Dear colleague,

The static hold margin of your 6T cell is the largest pair of equal, adverse dc voltages that its inverter inputs tolerate. The supply is $V=$ 1.0 V. I take the access transistors to be off and the inverter inputs to draw no dc current.

\textbf{Square and noise.} Let node $x$ store the high level and node $y$ the low one. The inverter curves $y=f_1(x)$ and $x=f_2(y)$ are continuous and non-increasing, with outputs between 0 and $V$, and they cross transversally at three points. Sources of size $n\ge 0$ lower the high input and raise the low one:
\begin{equation}
y=f_1(x-n),\qquad x=f_2(y+n). \label{noise}
\end{equation}
Put $a=x-n$ and $b=y$. Then $(a,b)$ lies on curve 1 and $(a+n,b+n)$ on curve 2. They are opposite corners of an upright square of side $n$.

Each line $y=x-u$ meets each curve once. Let $s(u)$ be the horizontal distance from curve 1 to curve 2 along it. In the lobe between the middle crossing and the stored state $s>0$; at both ends $s=0$, and for larger $u$ it is negative. An upright square in the lobe has its rising diagonal on one such line, so its side is at most $s(u)$. Conversely, monotonicity keeps the square of side $s(u)$ between the curves. The largest side is therefore $S=\max s(u)$. By continuity, (\ref{noise}) has a solution in the lobe for $0\le n\le S$ and none for $n>S$. The state reaches its limit at $n=S$ and is lost beyond it. If both stored states must survive, the cell margin is the smaller of the two lobe values.

For differentiable curves, with slopes taken at the two corners,
\begin{equation}
\frac{ds}{du}=\frac{f_1'f_2'-1}{(1-f_1')(1-f_2')} .
\end{equation}
At the maximum $f_1'f_2'=1$: the loop gain is 1 and the shifted curves are tangent.

\textbf{Scaling.} For numbers I use a model inverter,
\begin{equation}
f(v)=\frac V2\left[1-\tanh\frac{v-V/2}{w}\right],
\end{equation}
with an assumed transition width $w=$ 0.05 V, held fixed when $V$ changes. Two voltages form one ratio, so $S/V$ depends on $G=V/(2w)$ alone, which is the magnitude of the midpoint gain.

The reflection $(x,y)\to(V-y,V-x)$ exchanges the two curves and preserves $u$. With $a=V/2+z$ the side is thus
\begin{equation}
s=V-a-f(a)=\frac V2\tanh\frac zw-z .
\end{equation}
For $z>0$ this is concave, and its maximum obeys $\cosh^2(z/w)=G$. Hence, for $G>1$,
\begin{equation}
S=\frac V2\sqrt{1-\frac1G}-w\,\mathrm{arcosh}\sqrt G . \label{S}
\end{equation}
For $G\le1$ no lobe exists. Your setting has $G=$ 10 and $S=$ 383 mV in this model, equal for both lobes.

\textbf{Low supply or wide transition.} As $G\to1^+$, expansion of (\ref{S}) gives
\begin{equation}
S=\frac V3(G-1)^{3/2}\left[1-\frac{13}{10}(G-1)+\dots\right].
\end{equation}
At the assumed width, the margin vanishes at $V=2w=$ 0.100 V.

\textbf{High supply or narrow transition.} As $G\to\infty$,
\begin{equation}
S=\frac V2-\frac w2\left[1+\ln\frac{2V}{w}\right]+\frac{w^2}{4V}+\dots
\end{equation}
The ceiling is half the supply, and the leading correction is logarithmic in $V/w$. At your supply the first two terms give 383 mV.

\textbf{Crossover.} The leading laws $V(G-1)^{3/2}/3$ and $V/2$ meet at
\begin{equation}
G_\times=1+(3/2)^{2/3},
\end{equation}
which is 2.31, or a supply of 0.231 V. The full result (\ref{S}) reaches half its ceiling, $S=V/4$, at $G=$ 3.59, or 0.359 V. Your setting lies above both points.

$S/V$ is plotted against $G$ for matched inverters; since it depends on $G$ alone, the curves hold for any supply and width. At $G_\times$, where the leading laws meet at the ceiling of 1/2, the full result reaches only 0.16, and it approaches the ceiling slowly. The first two terms of the high-supply expansion fail near $G=1$ but are almost indistinguishable from the full result at your setting.

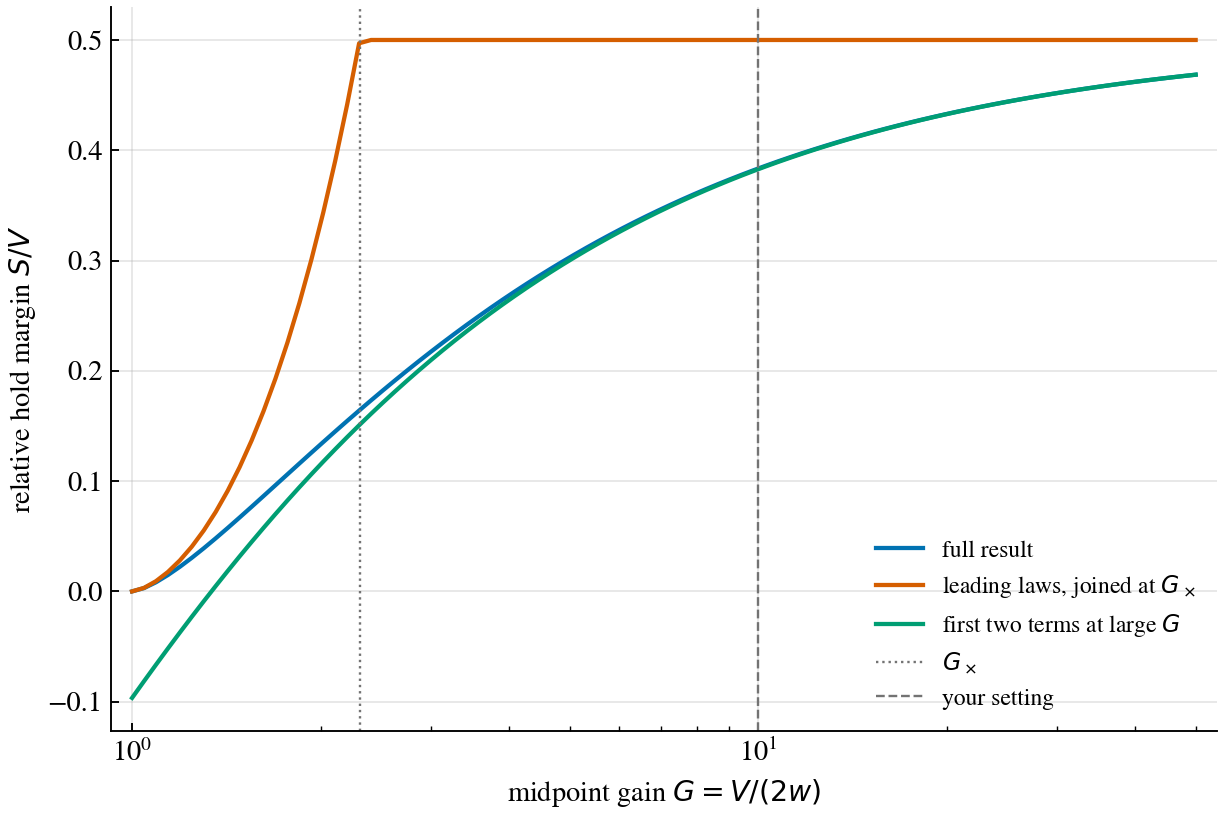

The local sensitivities follow from (\ref{S}):
\begin{equation}
\frac{\partial S}{\partial V}=\frac12\sqrt{1-\frac1G},\qquad
\frac{\partial S}{\partial w}=-\mathrm{arcosh}\sqrt G .
\end{equation}
Here they are 0.474 and −1.82. To first order, one millivolt less supply costs 0.474 mV of margin, and one millivolt more width costs 1.82 mV.

\textbf{Mismatch.} Now break the symmetry by $f_1(x)=f(x-\delta)$ and $f_2(y)=f(y+\delta)$. In (\ref{noise}) $n$ becomes $n+\delta$; for the opposite stored state, with its adverse polarity reversed, it becomes $n-\delta$. For $|\delta|<S$ the lobe values are therefore
\begin{equation}
S_x=S-\delta,\qquad S_y=S+\delta,
\end{equation}
and the cell margin is $S-|\delta|$, with no higher-order correction in $\delta$. For an assumed $\delta=$ 0.03 V the lobes give 353 mV and 413 mV; the first is the cell margin. The crossover to a single stored state is at $|\delta|=S$; for larger $|\delta|$ the disfavoured state is absent even without noise.